Optical energy needed for receiverless detection

1. Problem and conventions

A photodiode is wired straight to the gate of a logic transistor, with no amplifier between them. This is receiverless detection: the photocurrent itself has to move the voltage of the common node through the logic swing. Wanted: the least optical pulse energy that does so, and the corresponding average energy per bit.

Symbols:

e: elementary charge, taken positive
h, c, k_B: Planck constant, speed of light, Boltzmann constant
ν: optical frequency; λ = c/ν is the vacuum wavelength
P(t): optical power arriving at the detector
E = ∫ P dt: energy of one pulse
v(t): node voltage, measured from ground
V: required swing, V > 0
i(t): photocurrent, counted positive into the node

"Received" energy is the energy incident on the detector, whether absorbed or not. The quantities P, E, i and v are means over repeated pulses. Fluctuations about the means are treated in a later section.

2. Premises

P1 (light). The light has a single frequency ν. A pulse of energy E contains on average N = E/(hν) photons.

P2 (no gain). A photon makes at most one electron–hole pair. Carriers do not multiply in the field, and the contacts inject none. There is no dark current.

P3 (collection). With probability η an incident photon yields a pair whose two carriers drift apart to opposite contacts. Otherwise the photon is not absorbed, or its pair recombines without separating. The number η, with 0 < η ≤ 1, is the quantum efficiency. It is independent of the optical power and of v.

P4 (diode). The depleted layer is planar, with fixed width w, area A and uniform relative permittivity ε_r. Its field is quasi-static. The cathode is held at a supply voltage V_B, and the anode is part of the node. V_B exceeds the largest value of v, so the diode stays reverse biased.

P5 (node). The node is one equipotential, coupled by constant capacitances to conductors at fixed potentials. Between resets, its sole conduction path apart from the diode is a constant leakage conductance G ≥ 0 to ground.

P6 (timing). Time is divided into bit slots of length t_b. Each slot starts at t = 0 with v = 0 and with no photocarriers in the diode. The node is read at a time t_s < t_b and then reset to ground by a switch. The photocurrent of a pulse ends within its own slot.

P7 (code). On-off keying is used: a 1 is a pulse, and a 0 is no light. The two symbols are equally probable. A 1 must give v(t_s) ≥ V.

3. Charge delivered by one pair

A pair consists of two moving charges. The first task is to find how much charge the two together deliver to the node.

Step 1: geometry. Put the cathode at x = 0 and the anode at x = w. Under reverse bias the field points from cathode to anode. Holes therefore drift toward x = w and electrons toward x = 0.

Step 2: induced charge. Compare two electrostatic states of the same pair of contacts.

State A: both contacts are grounded, a charge q sits at x, and a charge q_a is induced on the anode.

State B: the layer is empty, the cathode is grounded and the anode is at a potential U. The potential at x is then Ux/w.

Green's reciprocity theorem holds for a linear dielectric. It says that the charges of A weighted by the potentials of B have the same sum as the charges of B weighted by the potentials of A. The second sum is zero, because the charges of B lie on contacts that are grounded in A. Hence

q U x/w + q_a U = 0, so q_a = −q x/w.   (1)

Step 3: current. The induced charge is drawn from the rest of the node. A moving carrier thus feeds the node with the current

i_q = −dq_a/dt = (q/w) dx/dt.   (2)

This is the Shockley–Ramo theorem for planar contacts. For a hole, q and dx/dt are both positive. For an electron, both are negative. Each carrier therefore gives a non-negative current, and so does any number of them:

i(t) ≥ 0.   (3)

A carrier that reaches a contact cancels the charge it has induced there, and its arrival delivers nothing further.

Step 4: total for the pair. Let the pair be created at x₀. Integrate (2) along each path.

Hole, q = +e, from x₀ to w: e(w − x₀)/w.
Electron, q = −e, from x₀ to 0: (−e)(0 − x₀)/w = e x₀/w.

The sum is

e(w − x₀)/w + e x₀/w = e.   (4)

One collected pair delivers e, not twice that charge. The result does not depend on where the pair was created or on how fast its carriers move.

By superposition, the fields of the fixed depletion charge and of the contact voltages add to the field of the carriers without altering (1). A change of v drives an additional displacement current through the diode. That current is counted through the diode capacitance in section 5.

4. Charge delivered by one pulse

By P1 the pulse brings N = E/(hν) photons. By P2 and P3 the mean number of collected pairs is ηN. By (4) each delivers e, and by P6 all of them do so within the slot. The total photocharge is therefore

Q = ∫₀^t_b i dt = e η N = η e E/(hν).   (5)

Define the responsivity R and the photon energy expressed as a voltage, V_ph:

R = η e/(hν) = η/V_ph, V_ph = hν/e = hc/(eλ).   (6)

Then Q = R E. The unit of R is A/W, which is the same as coulombs per joule. Equation (5) contains neither the pulse shape nor the transit time. These decide when the charge arrives, and leave its total unchanged.

All losses at the detector are contained in η. As an example, take a single pass through an absorber of length L. Let a fraction ρ be reflected at the entrance, and let the power inside decay as exp(−αs) with the distance s (Beer–Lambert law, constant α). The absorbed share of the entering light is

∫₀^L α exp(−αs) ds = 1 − exp(−αL).

If a fraction η_c of the absorbed photons gives collected pairs, then

η = (1 − ρ)[1 − exp(−αL)] η_c.   (7)

Each factor lies between 0 and 1, in agreement with P3.

5. Equation of the node

Let the node be coupled by capacitances C_k to conductors at fixed potentials V_k. The charge held on the node side of these capacitances is

q_n = Σ_k C_k (v − V_k).

The C_k and V_k are constant by P5, so

dq_n/dt = C dv/dt, C = Σ_k C_k = C_d + C_g + C_w.   (8)

Here C_d = ε_r ε₀ A/w is the diode capacitance, with ε₀ the vacuum permittivity. C_g is the gate capacitance and C_w that of the connecting wire. The V_k have dropped out. The diode capacitance thus adds in parallel to the others, although its far plate is at V_B and not at ground.

Charge conservation at the node equates dq_n/dt to the photocurrent minus the leakage current. Up to the reading time,

C dv/dt = i − G v, v(0) = 0.   (9)

Put τ = C/G and multiply (9) by exp(t/τ)/C. The terms in v combine into one derivative:

d/dt [v exp(t/τ)] = (i/C) exp(t/τ).

Integrate from 0 to t and use v(0) = 0:

v(t) = (1/C) ∫₀^t i(t′) exp[−(t − t′)/τ] dt′.   (10)

For G = 0 the exponential is replaced by 1. By (3) the integrand is non-negative, so

v(t) ≥ 0.   (11)

6. The bound on the pulse energy

Step 1. Integrate (9) from 0 to the reading time:

C v(t_s) = ∫₀^t_s i dt − G ∫₀^t_s v dt.

Step 2. Split the total photocharge (5) at t_s:

R E = ∫₀^t_s i dt + ∫_t_s^t_b i dt.

Step 3. Eliminate the integral that the two lines share:

R E = C v(t_s) + Q_leak + Q_late,   (12)

Q_leak = G ∫₀^t_s v dt, Q_late = ∫_t_s^t_b i dt.

The photocharge has three parts: what is on the node at the reading time, what has leaked away, and what arrives after the reading.

Step 4. Q_leak ≥ 0 by (11) and G ≥ 0. Also Q_late ≥ 0 by (3). Hence R E ≥ C v(t_s).

Step 5. P7 demands v(t_s) ≥ V. Hence R E ≥ C V. Divide by R and insert (6):

E ≥ E_min = C V hν/(η e) = C V V_ph/η.   (13)

This is the required bound. Under P1 to P7 it holds for every pulse shape.

Equality. By (12), E = E_min requires three things together: v(t_s) = V, Q_late = 0 and Q_leak = 0. Since v is continuous and reaches V > 0, its time integral is positive, so the last condition means G = 0. Conversely, these three conditions turn (12) into R E = C V. The bound is therefore reached by a leak-free node that is read after all carriers have been collected.

Counting form. The swing needs n₀ elementary charges, and these need on average N_min incident photons:

n₀ = C V/e, N_min = n₀/η, E_min = N_min hν.   (14)

Three consequences follow from (13).

(a) E_min is linear in C and linear in V. A change of detector lowers it, at given V and ν, when it lowers the ratio C/η.

(b) At fixed C, V and η the photon number N_min does not depend on wavelength, so E_min is proportional to 1/λ. A more energetic photon still delivers at most e.

(c) Since η ≤ 1, no detector that obeys the premises needs less than C V V_ph.

7. The cost of leakage

Now take G > 0 and a definite pulse: constant power E/t_p for 0 < t < t_p, with the node read at t_s = t_p. Set the transit time to zero, so that i = R E/t_p during the pulse. Equation (10) gives

v(t_p) = [R E/(C t_p)] ∫₀^t_p exp[−(t_p − t′)/τ] dt′
= [R E τ/(C t_p)] [1 − exp(−t_p/τ)].

Write u = t_p/τ, set v(t_p) = V and solve for E, using C V/R = E_min:

E = E_min f(u), f(u) = u/[1 − exp(−u)].   (15)

For u > 0 one has 0 < 1 − exp(−u) < u. Hence f > 1, in agreement with (13).

Short pulse. Insert 1 − exp(−u) = u(1 − u/2 + u²/6 − …) and invert the bracket:

f(u) = 1 + u/2 + O(u²).   (16)

The bound is approached as t_p/τ → 0. The leading relative excess is t_p/(2τ).

Long pulse. As u → ∞, f/u → 1. The required power E/t_p then tends to

E_min/τ = G V/R.

In this limit the photocurrent balances the leakage current G V. The requirement becomes one on power, and the energy grows in proportion to the pulse length.

8. Capacitance that is not constant

Two parts of P5 can be relaxed without changing the form of (13).

Voltage-dependent gate. Let the node charge be an increasing function q_n(v), with differential capacitance C(v) = dq_n/dv > 0. Equation (9) becomes C(v) dv/dt = i − G v. At v = 0 the right side is non-negative, so v cannot fall below zero and (11) still holds. Steps 1 to 5 of section 6 go through with C v replaced by q_n(v) − q_n(0). In (13), C is then replaced by its mean over the swing:

C_eff = (1/V) ∫₀^V C(v) dv.   (17)

For the linear law C(v) = C₀(1 + b v), this gives C_eff = C₀(1 + bV/2).

Moving neighbour. Take constant capacitances and G = 0. Let one part C_f of the total C couple to a conductor whose potential falls by V while the node rises by V. The voltage across C_f changes by twice the swing V, and that across the remainder by V. The charge needed is

(C − C_f) V + C_f (V + V) = (C + C_f) V.

In this case C is replaced by C + C_f. The sections below return to P5 as stated.

9. Average energy per bit

Let a 1 carry the energy E₁ and a 0 the energy E₀, and let p be the probability of a 1. A string of M bits contains on average pM ones and (1 − p)M zeros. Dividing its mean energy by M gives the average received energy per bit:

E_bit = p E₁ + (1 − p) E₀.   (18)

By P6 every slot starts from v = 0. Each 1 therefore needs the full charge C V, whatever the preceding bit was, and E₁ ≥ E_min. By P7, E₀ = 0 and p = 1/2. Thus

E_bit ≥ E_min/2 = C V hν/(2 η e).   (19)

The factor 1/2 is the probability of sending a pulse. It does not come from the 1/2 in the capacitor energy C V²/2, which has not entered the derivation. Each individual pulse must still satisfy (13).

At the bit rate B = 1/t_b the average received power is

P_av = B E_bit ≥ B C V hν/(2 η e).   (20)

The bound on the energy per bit is independent of B, and the bound on the power is proportional to B.

Light in the zeros. Replace P7 by the following: the symbols are equally probable, a 0 carries E₀ = E₁/r with an extinction ratio r > 1, and the two read voltages must differ by at least V. Take G = 0 and Q_late = 0. By (12) the read voltages are R E₁/C and R E₀/C, so the condition is

E₁ − E₀ = E₁(1 − 1/r) ≥ E_min.

This gives E₁ ≥ E_min r/(r − 1). Equation (18) gives E_bit = E₁(1 + 1/r)/2. Combining the two,

E_bit ≥ (E_min/2) (r + 1)/(r − 1).   (21)

The extra factor exceeds 1 and tends to 1 as r → ∞, which recovers (19). At equality a 1 raises the node to V r/(r − 1), and P4 requires V_B to exceed this value.

10. Electrical energy of one cycle

Follow one 1 at equality in (13), from the start of the slot to the end of the reset.

Charging. The photocurrent crosses the diode against a terminal voltage of magnitude V_B − v, flowing from the higher potential to the lower. With G = 0, i dt = C dv. The electrical energy absorbed in the diode is

W_d = ∫₀^V (V_B − v) C dv = C V V_B − C V²/2.

Reset. The switch returns the charge to ground while the node falls from V to 0. It dissipates

W_r = ∫₀^V v C dv = C V²/2.

Sum. After the reset every capacitance is back in its initial state, so the stored energy is unchanged. The total is

W_d + W_r = C V V_B.   (22)

This equals the supply voltage times the net charge C V that has passed through the diode. The bias supply therefore provides the whole electrical energy of the cycle. A 0 moves no charge, so the average per bit is C V V_B/2, in addition to the optical energy (19).

The light sets the number of carriers, and the supply does the work of moving them onto the node. This is why (13) is linear in V. Its ratio to the electrical scale C V² is

E_min/(C V²) = V_ph/(η V).   (23)

For V_ph/(η V) < 1/2 the optical energy is below C V²/2. By (22) this is consistent with energy conservation.

11. Fluctuations about the mean

Equation (13) is a condition on the mean voltage. To find the spread, take G = 0 and Q_late = 0 and add three premises. The photon number of a pulse is Poisson distributed with mean N. Photons are collected independently of one another. The reset leaves the node in thermal equilibrium at a temperature T, independently of the light.

Collected pairs. Out of k photons, the number n collected is binomial with probability η. Sum over k:

Prob(n) = Σ_{k≥n} [exp(−N) Nᵏ/k!] [k!/(n!(k − n)!)] ηⁿ (1 − η)ᵏ⁻ⁿ.

Put j = k − n and take out the factors that do not contain j:

Prob(n) = exp(−N) [(ηN)ⁿ/n!] Σ_{j≥0} [(1 − η)N]ʲ/j!.

The remaining sum is exp[(1 − η)N], so

Prob(n) = exp(−μ) μⁿ/n!, μ = ηN.   (24)

The collected number is again Poisson distributed, with mean μ and variance μ. Each pair adds e/C to the voltage, so the shot-noise variance of v is e²μ/C². At E = E_min, μ = n₀ and

σ_shot = (e/C)√n₀ = √(eV/C), σ_shot/V = 1/√n₀.   (25)

Lowering E_min by lowering C thus raises the relative spread as 1/√C.

Reset noise. An initial offset δ of the node voltage costs the energy Cδ²/2. By the classical equipartition theorem the mean of this energy is k_B T/2. Hence

σ_th = √(k_B T/C).   (26)

Total. Independent variances add. With m = C k_B T/e², the thermal variance in units of e/C squared,

σ² = (e/C)² (μ + m).   (27)

Margin. Demand that the mean voltage eμ/C exceed V by z standard deviations, z > 0. In units of e/C the condition is

μ − z√(μ + m) = n₀.

Put y = √(μ + m). Then y² − z y − (n₀ + m) = 0, whose positive root is y = z/2 + √(n₀ + m + z²/4). Since μ = n₀ + z y,

μ = n₀ + z²/2 + z√(n₀ + m + z²/4).   (28)

The pulse energy is μhν/η, which is E_min multiplied by μ/n₀.

12. Numerical illustration: germanium detector

Given: a germanium detector at λ = 1550 nm, a swing V = 0.8 V, and a capacitance C = 1 fF, taken as the total of detector, gate and wire.

Photon. The energy is hν = hc/λ = 0.7999 eV, so V_ph = 0.7999 V. This exceeds the fundamental gap of germanium, 0.66 eV (compiled value, Wing 2021), so a photon has enough energy to make a pair. It is less than twice that gap, so the photon energy does not suffice for two pairs. To the figures given it equals the direct gap, 0.8 eV (compiled value, Waroquiers 2013). The gaps do not fix the absorbed fraction in (7). The quantum efficiency is therefore an assumed parameter of the model, η = 0.6, set beside the limit η = 1.

Size. Take the static relative permittivity ε_r = 16.2 (compiled value, Ioffe Institute) and an assumed depleted width w = 0.5 µm. The planar diode alone would use up the whole of C at the area C w/(ε_r ε₀) = 3.49 µm². The model diode must be smaller than this to leave room for C_g and C_w.

Charge. The swing needs C V = 0.800 fC, which is n₀ = 4993 elementary charges.

Limit η = 1:

Responsivity (6): 1.25 A/W
Photons per pulse (14): 4993
Least pulse energy (13): 0.640 fJ
Least average energy per bit (19): 0.320 fJ

Here V_ph nearly equals V. By (23) the least pulse energy therefore nearly equals C V² = 0.640 fJ.

Model with η = 0.6:

Responsivity (6): 0.750 A/W
Photons per pulse (14): 8322
Least pulse energy (13): 1.07 fJ
Least average energy per bit (19): 0.533 fJ

At an assumed bit rate of 10 Gbit/s, (20) gives an average received power of at least 5.33 µW. With an assumed bias V_B = 1.2 V, the supply adds 0.960 fJ for each 1 by (22), or 0.480 fJ per bit.

Three departures from the equality case follow, each applied separately to the model with η = 0.6.

Leakage. Assume τ = 1 ns and a rectangular pulse of assumed length t_p = 50 ps. Then u = 0.050, and (15) gives f = 1.025. The pulse must carry 1.09 fJ.

Light in the zeros. Assume an extinction ratio r = 10. The factor in (21) is 1.22, and the average rises to 0.652 fJ per bit. A 1 takes the node to 0.889 V, which is below V_B as P4 requires.

Fluctuations. At E = E_min and an assumed temperature T = 300 K, (25) and (26) give σ_shot = 11.3 mV and σ_th = 2.04 mV. The total (27) is σ = 11.5 mV, or 1.44 % of the swing. For an assumed margin of z = 6 standard deviations, (28) gives μ/n₀ = 1.09. The pulse must then carry 1.16 fJ, and the average is 0.581 fJ per bit.

The pulse energy with this margin bends away from the bound (13) as the capacitance falls: $E_{\min}$ stays proportional to C, whereas (28) tends to μ = z² and so leaves a floor of z²hν/η = 0.0077 fJ. The figure shows both energies against C at λ = 1550 nm, V = 0.8 V, η = 0.6, T = 300 K and z = 6, together with the bound for η = 1. At the C = 1 fF of the example the margin adds only 9.0 % to the energy, and at larger C its share is smaller still.

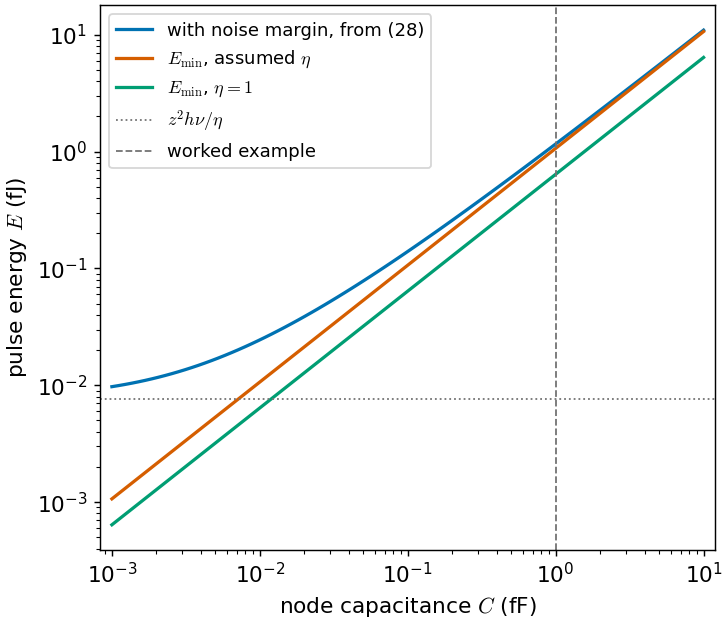

